# Exponential gap law for two stacked slab guides

Two identical amorphous silicon films, separated by a layer of oxide and buried in the same oxide, exchange light at a rate $\kappa$ per unit length. This tutorial derives

$$
\kappa\simeq\frac{2h^2p\,e^{-ps}}{\beta\,(w+2/p)\,(h^2+p^2)},
$$

where $w$ is the film thickness, $s$ the oxide thickness between the facing film surfaces, and $\beta$, $h$, $p$ are the propagation constant, the transverse wavenumber in the film and the decay constant in the oxide, all taken for a single film. The sign $\simeq$ means that the ratio of the two sides tends to 1 as $s\to\infty$ with everything else fixed.

## 1. Premises and conventions

- The films are stacked along $x$, unbounded along $y$, and light travels along $z$.
- Film and oxide are lossless, isotropic and nonmagnetic, with real indices $n_f>n_o$. The oxide above and below the stack is unbounded.
- The field is TE, with its electric vector parallel to the films: $\mathbf E=\hat{\mathbf y}\,E(x)\,e^{i(\beta z-\omega t)}$.
- The vacuum wavenumber is $k_0=\omega/c=2\pi/\lambda$.
- The films occupy $s/2<|x|<s/2+w$. Film A is the one at $x<0$, film B the one at $x>0$.

Since $E_y$ does not depend on $y$, the divergence of $\mathbf E$ vanishes, and Maxwell's equations reduce to

$$
E''+\left[k_0^2n^2(x)-\beta^2\right]E=0. \tag{1}
$$

The tangential electric field is $E$, and the tangential magnetic field is proportional to $E'$. Both $E$ and $E'$ are therefore continuous at each surface.

For guided modes with $k_0n_o<\beta<k_0n_f$, define the positive quantities

$$
h=\sqrt{k_0^2n_f^2-\beta^2},\qquad p=\sqrt{\beta^2-k_0^2n_o^2}. \tag{2}
$$

In a film $E$ is sinusoidal with wavenumber $h$. In the oxide it is a combination of $e^{px}$ and $e^{-px}$. Adding the squares gives $h^2+p^2=k_0^2(n_f^2-n_o^2)$, which does not depend on $\beta$.

## 2. One condition for the single film and for the pair

The structure is symmetric about $x=0$, so its modes can be chosen even or odd in $x$. Label them by $\sigma=+1$ (even) and $\sigma=-1$ (odd). It is enough to solve for $x>0$.

In the oxide between the films the even field is proportional to $\cosh px$ and the odd field to $\sinh px$. At the inner surface of film B, $x=s/2$, the ratio $g=E'/E$ is

$$
g_+=p\tanh\frac{ps}{2},\qquad g_-=p\coth\frac{ps}{2}. \tag{3}
$$

Inside film B write $E=C\cos(h\xi-\varphi)$ with $\xi=x-s/2$. Then $E'/E=-h\tan(h\xi-\varphi)$. At the two surfaces this requires:

- Inner surface, $\xi=0$: $h\tan\varphi=g$, so one may take $\varphi=\arctan(g/h)$.
- Outer surface, $\xi=w$: the field beyond it decays as $e^{-px}$, so $-h\tan(hw-\varphi)=-p$.

The second condition fixes $hw-\varphi$ up to a multiple of $\pi$:

$$
hw=\arctan\frac ph+\arctan\frac gh+m\pi,\qquad m=0,1,2,\dots \tag{4}
$$

Negative $m$ is excluded, because the two arctangents add up to less than $\pi$ while $hw>0$.

A single film has a field proportional to $e^{px}$ on its inner side, so there $g=p$. Its modes obey $F(\beta)=0$ with

$$
F(\beta)=hw-2\arctan\frac ph-m\pi. \tag{5}
$$

Let $\beta_0$ be the solution for the chosen order $m$, and let $h_0$, $p_0$ be the values of (2) at $\beta_0$. Such a solution is a premise of what follows. As $\beta$ rises from $k_0n_o$ to $k_0n_f$, $F$ falls from $k_0w\sqrt{n_f^2-n_o^2}-m\pi$ to $-(m+1)\pi$, so the premise holds exactly when $k_0w\sqrt{n_f^2-n_o^2}>m\pi$.

## 3. The slope of the single-film condition

From (2), $dh/d\beta=-\beta/h$ and $dp/d\beta=\beta/p$. Hence

$$
\frac{d}{d\beta}\arctan\frac ph
=\frac{h\,p'-p\,h'}{h^2+p^2}
=\frac{\beta\,(h/p+p/h)}{h^2+p^2}
=\frac{\beta}{hp},
$$

and therefore

$$
F'(\beta)=-\frac{\beta w}{h}-\frac{2\beta}{hp}
=-\frac{\beta}{h}\left(w+\frac2p\right). \tag{6}
$$

The length $w+2/p$ is the film thickness plus one decay length on each side. The slope is negative, so $F$ has one zero at most for each $m$.

## 4. The two supermodes lie on either side of $\beta_0$

For the pair, define

$$
G_\sigma(\beta)=hw-\arctan\frac ph-\arctan\frac{g_\sigma}{h}-m\pi .
$$

Both functions decrease strictly with $\beta$. Indeed $h$ falls and $p$ rises, and $g_\sigma$ rises with $p$: the function $x\tanh x$ is a product of increasing positive factors, and

$$
\frac{d}{dx}(x\coth x)=\frac{\sinh 2x-2x}{2\sinh^2x}>0\qquad(x>0).
$$

So each $G_\sigma$ has at most one zero, $\beta_\sigma$.

Because $g_+<p<g_-$, we have $G_+(\beta_0)>0>G_-(\beta_0)$. A zero of $G_+$ must lie above $\beta_0$, and a zero of $G_-$ below it.

To show that these zeros exist and approach $\beta_0$, choose a small $r>0$ for which the interval $[\beta_0-r,\beta_0+r]$ lies inside the guided range. On it $g_\sigma\to p$ uniformly as $s\to\infty$, so $G_\sigma\to F$. Since $F(\beta_0-r)>0>F(\beta_0+r)$, both $G_\sigma$ change sign in the interval once $s$ is large enough. The zeros $\beta_+$ and $\beta_-$ then lie within $r$ of $\beta_0$. As $r$ can be made as small as desired, $\beta_\sigma\to\beta_0$.

## 5. Expansion for a wide gap

Let $\varepsilon=e^{-ps}$. Writing the hyperbolic functions in exponentials puts both cases of (3) in one form:

$$
g_\sigma=p\,\frac{1-\sigma\varepsilon}{1+\sigma\varepsilon}. \tag{7}
$$

The condition $G_\sigma(\beta_\sigma)=0$ can be written as

$$
F(\beta_\sigma)=\arctan\frac{g_\sigma}{h}-\arctan\frac ph, \tag{8}
$$

with $h$, $p$ and $\varepsilon$ taken at $\beta_\sigma$.

**Right side.** With $a=p/h$,

$$
\left.\frac{d}{dy}\arctan\left(a\,\frac{1-y}{1+y}\right)\right|_{y=0}=-\frac{2a}{1+a^2}=-\frac{2hp}{h^2+p^2}.
$$

Setting $y=\sigma\varepsilon$ gives

$$
\arctan\frac{g_\sigma}{h}-\arctan\frac ph=-\sigma\,\frac{2hp}{h^2+p^2}\,\varepsilon\,[1+O(\varepsilon)]. \tag{9}
$$

**Left side.** Let $\delta_\sigma=\beta_\sigma-\beta_0$. Since $F(\beta_0)=0$, the mean value theorem gives $F(\beta_\sigma)=F'(\tilde\beta)\,\delta_\sigma$ for some $\tilde\beta$ between $\beta_0$ and $\beta_\sigma$. As $s\to\infty$, $F'(\tilde\beta)\to F'(\beta_0)$.

**The exponent.** The number $\varepsilon$ contains $p(\beta_\sigma)$, and this is multiplied by the large length $s$. Replacing it by $p_0$ needs a justification. On the interval of section 4, $p$ has a positive lower bound $p_1$, and $|F'|$ has a positive lower bound as well. Equations (8) and (9) then give $|\delta_\sigma|\le C_1e^{-p_1s}$ with a constant $C_1$. It follows that $s\,\delta_\sigma\to0$, hence $s\,[p(\beta_\sigma)-p_0]\to0$, and

$$
\frac{e^{-p(\beta_\sigma)s}}{e^{-p_0s}}\to1 .
$$

**Solving for the shift.** Combining the three steps with (6),

$$
-\frac{\beta_0}{h_0}\left(w+\frac2{p_0}\right)\delta_\sigma\simeq-\sigma\,\frac{2h_0p_0}{h_0^2+p_0^2}\,e^{-p_0s},
$$

so that

$$
\delta_\sigma\simeq\sigma\,\frac{2h_0^2p_0\,e^{-p_0s}}{\beta_0(w+2/p_0)(h_0^2+p_0^2)}. \tag{10}
$$

The even supermode moves up and the odd one moves down, by equal amounts at this order.

## 6. From the splitting to the coupling coefficient

Define $\kappa$ as half of the supermode splitting, and $\bar\beta$ as the mean:

$$
\kappa=\frac{\beta_+-\beta_-}{2},\qquad \bar\beta=\frac{\beta_++\beta_-}{2}. \tag{11}
$$

This $\kappa$ is also the rate at which the films exchange amplitude. To see it, let $u_A(x)$ be the mode of film A alone and $u_B(x)=u_A(-x)$ that of film B alone. As $s\to\infty$, $h$, $p$ and $\varphi$ of each supermode approach their single-film values. In the films and outside them, the supermode fields, suitably scaled, therefore approach

$$
E_\pm\to u_A\pm u_B. \tag{12}
$$

In the gap, both the supermode and the sum or difference of the two single-film tails are small except near the film surfaces, where they approach the same tail. So (12) holds there too.

Launch the two supermodes in equal amounts. At distance $z$ the field is, to leading order,

$$
\begin{aligned}
e^{i\beta_+z}E_++e^{i\beta_-z}E_-
&=\left(e^{i\beta_+z}+e^{i\beta_-z}\right)u_A+\left(e^{i\beta_+z}-e^{i\beta_-z}\right)u_B\\
&=2e^{i\bar\beta z}\left[\cos(\kappa z)\,u_A+i\sin(\kappa z)\,u_B\right].
\end{aligned}
$$

At $z=0$ the light is in film A. The amplitudes $a=e^{i\bar\beta z}\cos\kappa z$ and $b=ie^{i\bar\beta z}\sin\kappa z$ obey the coupled-mode equations

$$
\frac{da}{dz}=i\bar\beta a+i\kappa b,\qquad \frac{db}{dz}=i\bar\beta b+i\kappa a. \tag{13}
$$

The overlap integral $\int u_Au_B\,dx$ tends to zero, so the power fractions in A and B are $\cos^2\kappa z$ and $\sin^2\kappa z$. The first complete transfer takes the length

$$
L=\frac{\pi}{2\kappa}. \tag{14}
$$

Inserting (10) in (11), and dropping the index 0 from the single-film values, gives the result:

$$
\boxed{\;\kappa\simeq\kappa_0e^{-ps},\qquad
\kappa_0=\frac{2h^2p}{\beta(w+2/p)(h^2+p^2)},\qquad
\beta_+-\beta_-=2\kappa\;} \tag{15}
$$

The prefactor $\kappa_0$ does not contain $s$. A plot of $\ln\kappa_0e^{-ps}$ against oxide thickness is a straight line of slope $-p$.

## 7. An independent check by an overlap integral

For the lowest mode, $m=0$, the same result follows without expanding the mode condition. Let $n_A(x)$ be the index profile with film A alone. The even supermode and $u_A$ satisfy

$$
E_+''+(k_0^2n^2-\beta_+^2)E_+=0,\qquad u_A''+(k_0^2n_A^2-\beta_0^2)u_A=0 .
$$

Multiply the first by $u_A$ and the second by $E_+$, subtract, and integrate over all $x$. The derivative terms combine to $(E_+'u_A-E_+u_A')'$ and integrate to zero, since both fields decay. The two index profiles differ only in film B, so

$$
(\beta_+^2-\beta_0^2)\int E_+u_A\,dx=k_0^2(n_f^2-n_o^2)\int_B E_+u_A\,dx. \tag{16}
$$

By (12), $\int E_+u_A\,dx\to\int u_A^2\,dx$. In film B, $E_+\to u_B$, which is positive there for $m=0$. With $k_0^2(n_f^2-n_o^2)=h^2+p^2$ and $\beta_+^2-\beta_0^2\simeq2\beta\,\delta_+$,

$$
\delta_+\simeq\frac{h^2+p^2}{2\beta}\,\frac{\int_Bu_Au_B\,dx}{\int u_A^2\,dx}. \tag{17}
$$

Measure $\xi$ from the centre of the film concerned, and take the field inside it as $\cos h\xi$. Equation (5) with $m=0$ reads $h\tan(hw/2)=p$, so $\cos^2(hw/2)=h^2/(h^2+p^2)$.

**Normalisation.** The film contributes $w/2+\sin(hw)/(2h)=w/2+p/(h^2+p^2)$. The two tails contribute $\cos^2(hw/2)/p=h^2/[p(h^2+p^2)]$. The sum is

$$
\int u_A^2\,dx=\frac w2+\frac1p=\frac12\left(w+\frac2p\right).
$$

**Overlap.** A point of film B at offset $\xi$ from its centre lies at distance $s+w/2+\xi$ from the facing surface of A. Therefore

$$
\int_Bu_Au_B\,dx=\cos\frac{hw}2\,e^{-p(s+w/2)}\int_{-w/2}^{w/2}e^{-p\xi}\cos h\xi\,d\xi .
$$

An antiderivative of the integrand is $e^{-p\xi}(h\sin h\xi-p\cos h\xi)/(h^2+p^2)$. It vanishes at the upper limit because $h\tan(hw/2)=p$. The lower limit gives $2p\cos(hw/2)\,e^{pw/2}/(h^2+p^2)$. Thus

$$
\int_Bu_Au_B\,dx=\frac{2p\cos^2(hw/2)}{h^2+p^2}\,e^{-ps}=\frac{2h^2p}{(h^2+p^2)^2}\,e^{-ps}.
$$

Inserting both integrals in (17) reproduces (10) for $\sigma=+1$, including its numerical factor.

## 8. Using the law to choose an oxide thickness

Equations (14) and (15) give $L\simeq\pi e^{ps}/(2\kappa_0)$. Solving for the gap,

$$
s\simeq\frac1p\ln\frac{2\kappa_0L}{\pi}. \tag{18}
$$

An increase $\Delta s$ of the oxide thickness multiplies the transfer length of the law by $e^{p\Delta s}$.

## 9. Numerical illustration: two amorphous silicon films in oxide

Take two films of thickness 220 nm, separated by 400 nm of oxide, at a vacuum wavelength of 1550 nm. The model uses assumed indices $n_f=$ 3.5 for the amorphous silicon and $n_o=$ 1.45 for the oxide. The results below belong to this model.

**Step 1: mode order.** The quantity $k_0w\sqrt{n_f^2-n_o^2}$ is 2.84, which is less than $\pi$. By section 2, each film alone guides one TE mode, $m=0$.

**Step 2: single film.** Solving (5) numerically gives an effective index $\beta/k_0=$ 2.872. The constants that follow are:

| Quantity | Value |
|---|---|
| $\beta$ | 11.6 µm⁻¹ |
| $h$ | 8.11 µm⁻¹ |
| $p$ | 10.0 µm⁻¹ |
| $w+2/p$ | 419 nm |
| $\kappa_0$ | 1.62 µm⁻¹ |

**Step 3: coupling.** The exponent is $ps=$ 4.02, and (15) gives $\kappa=$ 0.0292 µm⁻¹. The supermode splitting is $2\kappa=$ 0.0583 µm⁻¹, and the transfer length is $L=$ 53.9 µm.

**Step 4: comparison with the full condition.** Solving (4) numerically for the even and the odd supermode gives a half-splitting of 0.0292 µm⁻¹. The law differs from it by 0.033 %. With the oxide twice as thick, the difference is 3.9 × 10⁻⁵ %, smaller than before, in line with the limit proved in section 5.

Step 4 is extended here to a range of oxide thicknesses: the plot shows the effective indices of the two supermodes from the full condition (4) and from the law, $(\beta_0\pm\kappa)/k_0$, for films of 220 nm at a wavelength of 1550 nm with $n_f=$ 3.5 and $n_o=$ 1.45. As the oxide gets thicker, the even mode comes down and the odd mode comes up to the single-film index. For thin oxide both full solutions lie slightly below the law, which shifts the two modes by equal amounts.

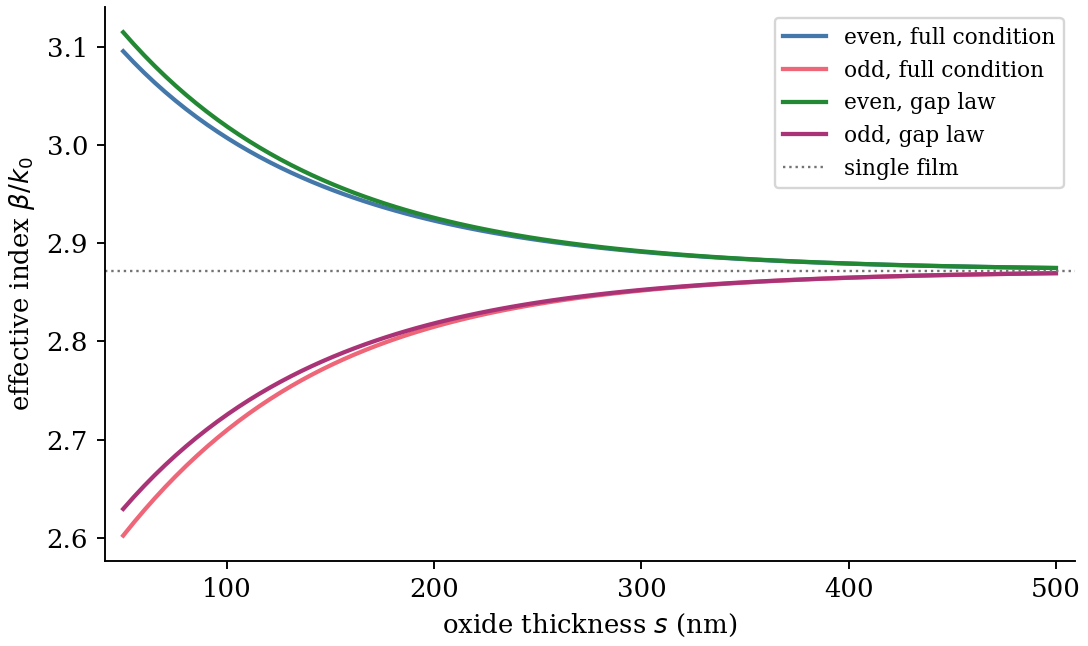

**Step 5: thickness tolerance and design.** If the oxide is 10 nm thicker than planned, the law multiplies the transfer length by 1.11. For a desired transfer length of 100 µm, (18) gives an oxide thickness of 462 nm.